# Intensity across the coherent image of a straight chromium edge

**Question.** A chromium pad on a photomask has a long straight edge with nothing else near it. The mask is lit by one normally incident plane wave at the i-line, 365 nm, and an aberration-free lens of image-side numerical aperture 0.57 projects it. What is the intensity across the image of the edge? I would also like to see why the value at the geometrical edge is a quarter of the clear-field intensity and not a half, how steep the image is there, and where the brightest fringe lies and how high it is.

---

**Answer.** With $x$ measured in the image plane from the geometrical edge towards the clear side,

$$
I(x)=\left[\frac12+\frac1\pi\,\mathrm{Si}\!\left(\frac{2\pi\,\mathrm{NA}\,x}{\lambda}\right)\right]^2,\qquad \mathrm{Si}(z)=\int_0^z\frac{\sin s}{s}\,ds ,
$$

in units of the clear-field intensity. The derivation follows, with the three requested features read off from it.

## 1. Premises and conventions

- **Coordinates.** Mask positions are multiplied by the signed magnification, so that mask and image share the coordinates $x,y$. The edge is the line $x=0$; the pad covers $x<0$.
- **Illumination.** The light is monochromatic with vacuum wavelength $\lambda$, and a single plane wave strikes the mask at normal incidence. The field is therefore fully coherent and has the same phase everywhere on the mask.
- **Mask.** The pad is modelled as opaque and infinitely thin. The field just behind the mask is proportional to $t(x)=1$ for $x>0$ and $t(x)=0$ for $x<0$, for every $y$.
- **Lens.** The field is a scalar. The lens is linear and shift-invariant, in focus and free of aberrations. It multiplies each component $e^{2\pi i(f_xx+f_yy)}$ by a pupil function $P(f_x,f_y)$, equal to 1 inside a circle centred on zero frequency and to 0 outside it.
- **Normalisation.** $E(x)$ is the image amplitude divided by that of a completely clear mask, and $I=|E|^2$.

The radius of the pupil circle follows from the numerical aperture. In an image-side medium of refractive index $n$ the wavelength is $\lambda/n$, so a plane wave at angle $\theta$ to the axis has transverse spatial frequency $n\sin\theta/\lambda$. The steepest accepted wave has $n\sin\theta=\mathrm{NA}$, which gives the cutoff

$$
f_c=\frac{\mathrm{NA}}{\lambda}.
$$

## 2. The circular pupil acts as a one-dimensional filter

The mask function does not depend on $y$, so all its Fourier components have $f_y=0$. Along this line through the centre of the pupil, the circular aperture transmits $|f_x|<f_c$. Writing $f$ for $f_x$, the task is to remove from $t(x)$ all components with $|f|>f_c$.

A completely clear mask contains just $f=0$, which the pupil transmits with factor 1. Its image has $E=1$ and $I=1$, in agreement with the normalisation.

## 3. Image of a clear strip

The step function is not absolutely integrable, so its Fourier integral does not converge in the ordinary sense. To avoid this, let the clear region first be a strip $0<x<L$, and let $L\to\infty$ at the end. The strip has the spectrum

$$
T_L(f)=\int_0^L e^{-2\pi i f x'}\,dx' .
$$

Keeping the transmitted frequencies gives

$$
E_L(x)=\int_{-f_c}^{f_c}T_L(f)\,e^{2\pi i f x}\,df
=\int_0^L dx'\int_{-f_c}^{f_c}e^{2\pi i f(x-x')}\,df .
$$

The order of integration may be exchanged because the integrand is continuous on a finite rectangle. In the inner integral the odd imaginary part cancels, leaving

$$
\int_{-f_c}^{f_c}\cos[2\pi f(x-x')]\,df=\frac{\sin[2\pi f_c(x-x')]}{\pi(x-x')},
$$

with the continuous value $2f_c$ at $x'=x$. This is the amplitude image of a thin line, per unit line width.

Now set

$$
k=2\pi f_c=\frac{2\pi\,\mathrm{NA}}{\lambda},\qquad s=k(x-x'),\qquad dx'=-\frac{ds}{k}.
$$

The limits $x'=0$ and $x'=L$ become $s=kx$ and $s=k(x-L)$. The minus sign reverses the limits, and the factors of $k$ cancel:

$$
E_L(x)=\frac1\pi\int_{k(x-L)}^{kx}\frac{\sin s}{s}\,ds .
$$

Since $\sin s/s$ is even, $\mathrm{Si}$ is odd, and therefore

$$
E_L(x)=\frac1\pi\Big[\mathrm{Si}(kx)+\mathrm{Si}\big(k(L-x)\big)\Big].
$$

## 4. Moving the far edge to infinity

The limit of $\mathrm{Si}(z)$ for large $z$ is needed. For $s>0$, write $1/s=\int_0^\infty e^{-ps}\,dp$. Then, for $z>0$,

$$
\mathrm{Si}(z)=\int_0^\infty dp\int_0^z e^{-ps}\sin s\,ds .
$$

Fubini's theorem allows this exchange, because integrating the absolute value over $p$ first gives $|\sin s|/s\le1$, which is integrable over the finite interval $0<s<z$. The inner integral is elementary:

$$
\int_0^z e^{-ps}\sin s\,ds=\frac{1-e^{-pz}(\cos z+p\sin z)}{1+p^2}.
$$

The first term contributes $\int_0^\infty dp/(1+p^2)=\pi/2$. Hence

$$
\mathrm{Si}(z)=\frac\pi2-r(z),\qquad
r(z)=\int_0^\infty e^{-pz}\,\frac{\cos z+p\sin z}{1+p^2}\,dp .
$$

By the Cauchy–Schwarz inequality, $|\cos z+p\sin z|\le\sqrt{1+p^2}$. The remainder is therefore bounded by

$$
|r(z)|\le\int_0^\infty\frac{e^{-pz}}{\sqrt{1+p^2}}\,dp\le\int_0^\infty e^{-pz}\,dp=\frac1z .
$$

Thus $\mathrm{Si}(z)\to\pi/2$. At any fixed $x$, the second term of $E_L$ tends to $1/2$, and the image amplitude of the isolated edge is

$$
\boxed{E(x)=\frac12+\frac1\pi\,\mathrm{Si}(kx),\qquad I(x)=E(x)^2,\qquad k=\frac{2\pi\,\mathrm{NA}}{\lambda}}
$$

The same bound states what "isolated" requires of the clear region. For $x<L$, a second edge at distance $L$ changes the amplitude by at most

$$
|E_L(x)-E(x)|\le\frac{1}{\pi k(L-x)}=\frac{\lambda}{2\pi^2\,\mathrm{NA}\,(L-x)} .
$$

Far from the edge, $E\to1$ on the clear side and $E\to0$ behind the pad, as the geometrical image demands.

The intensity is only a quarter of its clear-field value at the geometrical edge, where the amplitude is one half, and it overshoots 1 on the clear side before settling in ripples. The curves show $I(x)$ and $E(x)$ for $\lambda=$ 365 nm and $\mathrm{NA}=$ 0.57, with the pad to the left of the vertical line. Behind the pad the amplitude oscillates about zero, and squaring leaves only faint fringes in the intensity.

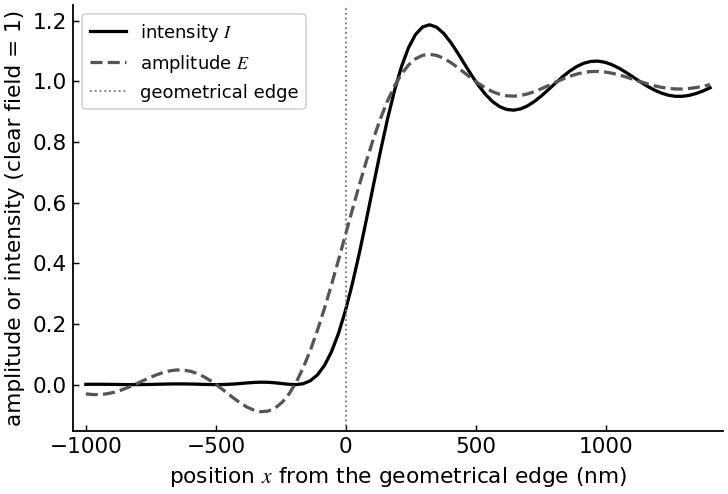

## 5. Why the edge intensity is one quarter

At $x=0$, $\mathrm{Si}(0)=0$, so $E(0)=1/2$ and

$$
I(0)=\frac14 .
$$

Symmetry gives the same result without the integral. Take the mask and its mirror image, in which the clear and opaque halves are exchanged. Their transmissions add up to a clear mask, and the lens is linear in amplitude, so

$$
E(x)+E(-x)=1 .
$$

At $x=0$ the two amplitudes are equal, and each must be $1/2$. Coherent imaging adds amplitudes, and squaring follows afterwards: half the amplitude is a quarter of the intensity.

The half-intensity point consequently lies on the clear side. It satisfies $E=1/\sqrt2$, or

$$
\mathrm{Si}(kx_{1/2})=\pi\left(\frac1{\sqrt2}-\frac12\right),
$$

where $x_{1/2}$ denotes the first solution with $x>0$.

## 6. Slope at the edge

Differentiating the amplitude gives

$$
E'(x)=\frac{k}{\pi}\,\frac{\sin kx}{kx},\qquad E'(0)=\frac{k}{\pi}=\frac{2\,\mathrm{NA}}{\lambda}.
$$

The intensity slope follows from $I'=2EE'$:

$$
I'(0)=2\cdot\frac12\cdot\frac{2\,\mathrm{NA}}{\lambda}=\frac{2\,\mathrm{NA}}{\lambda}.
$$

Dividing by $I(0)=1/4$ gives the logarithmic slope

$$
\boxed{\left.\frac{d\ln I}{dx}\right|_{x=0}=\frac{8\,\mathrm{NA}}{\lambda}}
$$

This slope converts a dose change into an edge displacement once a resist model is chosen. Take a threshold model: the printed edge lies where dose times $I$ reaches a fixed value, and the nominal dose puts it at $x=0$. If the dose rises by the fraction $\delta>0$, the new edge $x_e$ obeys $(1+\delta)E(x_e)^2=1/4$. On the branch that starts from $E=1/2$, the amplitude is positive, so

$$
\mathrm{Si}(kx_e)=\frac\pi2\left(\frac1{\sqrt{1+\delta}}-1\right).
$$

To first order in $\delta$ the right side is $-\pi\delta/4$, while $\mathrm{Si}(kx_e)$ becomes $kx_e$. Hence

$$
x_e\simeq-\frac{\pi\delta}{4k}=-\frac{\lambda\,\delta}{8\,\mathrm{NA}},
$$

which is $-\delta$ divided by the logarithmic slope. The minus sign means that a larger dose moves the printed edge under the pad.

## 7. The brightest fringe

The derivative $E'$ vanishes at $kx=m\pi$ with $m=\pm1,\pm2,\dots$. To find which of these points gives the largest intensity, define the areas of successive half-periods,

$$
a_m=\int_{(m-1)\pi}^{m\pi}\frac{|\sin s|}{s}\,ds .
$$

Shifting the integration variable by $\pi$ leaves $|\sin s|$ unchanged and increases the denominator. Therefore $a_{m+1}<a_m$. Since the sign of $\sin s$ alternates,

$$
\mathrm{Si}(m\pi)=a_1-a_2+a_3-\dots\pm a_m .
$$

Partial sums of an alternating series with decreasing terms lie between zero and the first term. Between the points $m\pi$ the function $\mathrm{Si}$ is monotonic, so for all $z>0$

$$
0<\mathrm{Si}(z)\le\mathrm{Si}(\pi)=a_1,
$$

with equality at $z=\pi$ alone. Because $\mathrm{Si}$ is odd, the amplitude everywhere satisfies

$$
\frac12-\frac{\mathrm{Si}(\pi)}\pi\le E(x)\le\frac12+\frac{\mathrm{Si}(\pi)}\pi .
$$

The upper bound has the larger magnitude, since $\mathrm{Si}(\pi)>0$. The highest intensity is therefore reached at $kx=\pi$:

$$
\boxed{x_{\max}=\frac{\lambda}{2\,\mathrm{NA}},\qquad I_{\max}=\left[\frac12+\frac{\mathrm{Si}(\pi)}\pi\right]^2}
$$

Integrating the power series of $\sin s/s$ term by term gives the required constant,

$$
\mathrm{Si}(\pi)=\sum_{n=0}^{\infty}\frac{(-1)^n\pi^{2n+1}}{(2n+1)\,(2n+1)!},
$$

whose value is 1.8519. Hence the peak intensity is 1.187 times the clear-field value. Neither $\lambda$ nor NA appears in it: within these premises, a larger aperture moves the fringe closer to the edge without lowering it.

## 8. The dark line behind the pad

The limit $\pi/2=a_1-(a_2-a_3)-\dots$ is smaller than $a_1=\mathrm{Si}(\pi)$. The amplitude at $x=-\lambda/(2\,\mathrm{NA})$ is therefore negative, while at $x=0$ it is $1/2$. Between these points $E$ rises monotonically and crosses zero once, at

$$
x_0=-\frac{u_0}{k},\qquad \mathrm{Si}(u_0)=\frac\pi2,\quad 0<u_0<\pi .
$$

The root is $u_0=$ 1.926. The intensity vanishes on this line. At $x=-\lambda/(2\,\mathrm{NA})$ the amplitude has a negative minimum, so its square has a local maximum: a weak bright line within the geometrical shadow.

## 9. Numerical illustration: chromium pad at the i-line

Take $\lambda=$ 365 nm and $\mathrm{NA}=$ 0.57. The pad is the opaque, thin half-plane of Section 1. The formulas above give these positions and values:

| Feature | $x$ (nm) | $E$ | $I$ |
|---|---:|---:|---:|
| Bright line in the shadow | −320 | −0.0895 | 0.00801 |
| Dark line | −196 | 0 | 0 |
| Geometrical edge | 0 | 1/2 | 1/4 |
| Half-intensity point | 68.0 | 0.707 | 1/2 |
| Brightest fringe | 320 | 1.09 | 1.19 |
| Next minimum, $kx=2\pi$ | 640 | 0.951 | 0.905 |

The logarithmic slope at the edge is

$8\,\mathrm{NA}/\lambda=$ 12.5 µm⁻¹.

For a fractional dose increase $\delta=$ 0.05, the threshold model of Section 6 puts the printed edge at $x_e=$ −3.86 nm. The first-order formula gives −4.00 nm.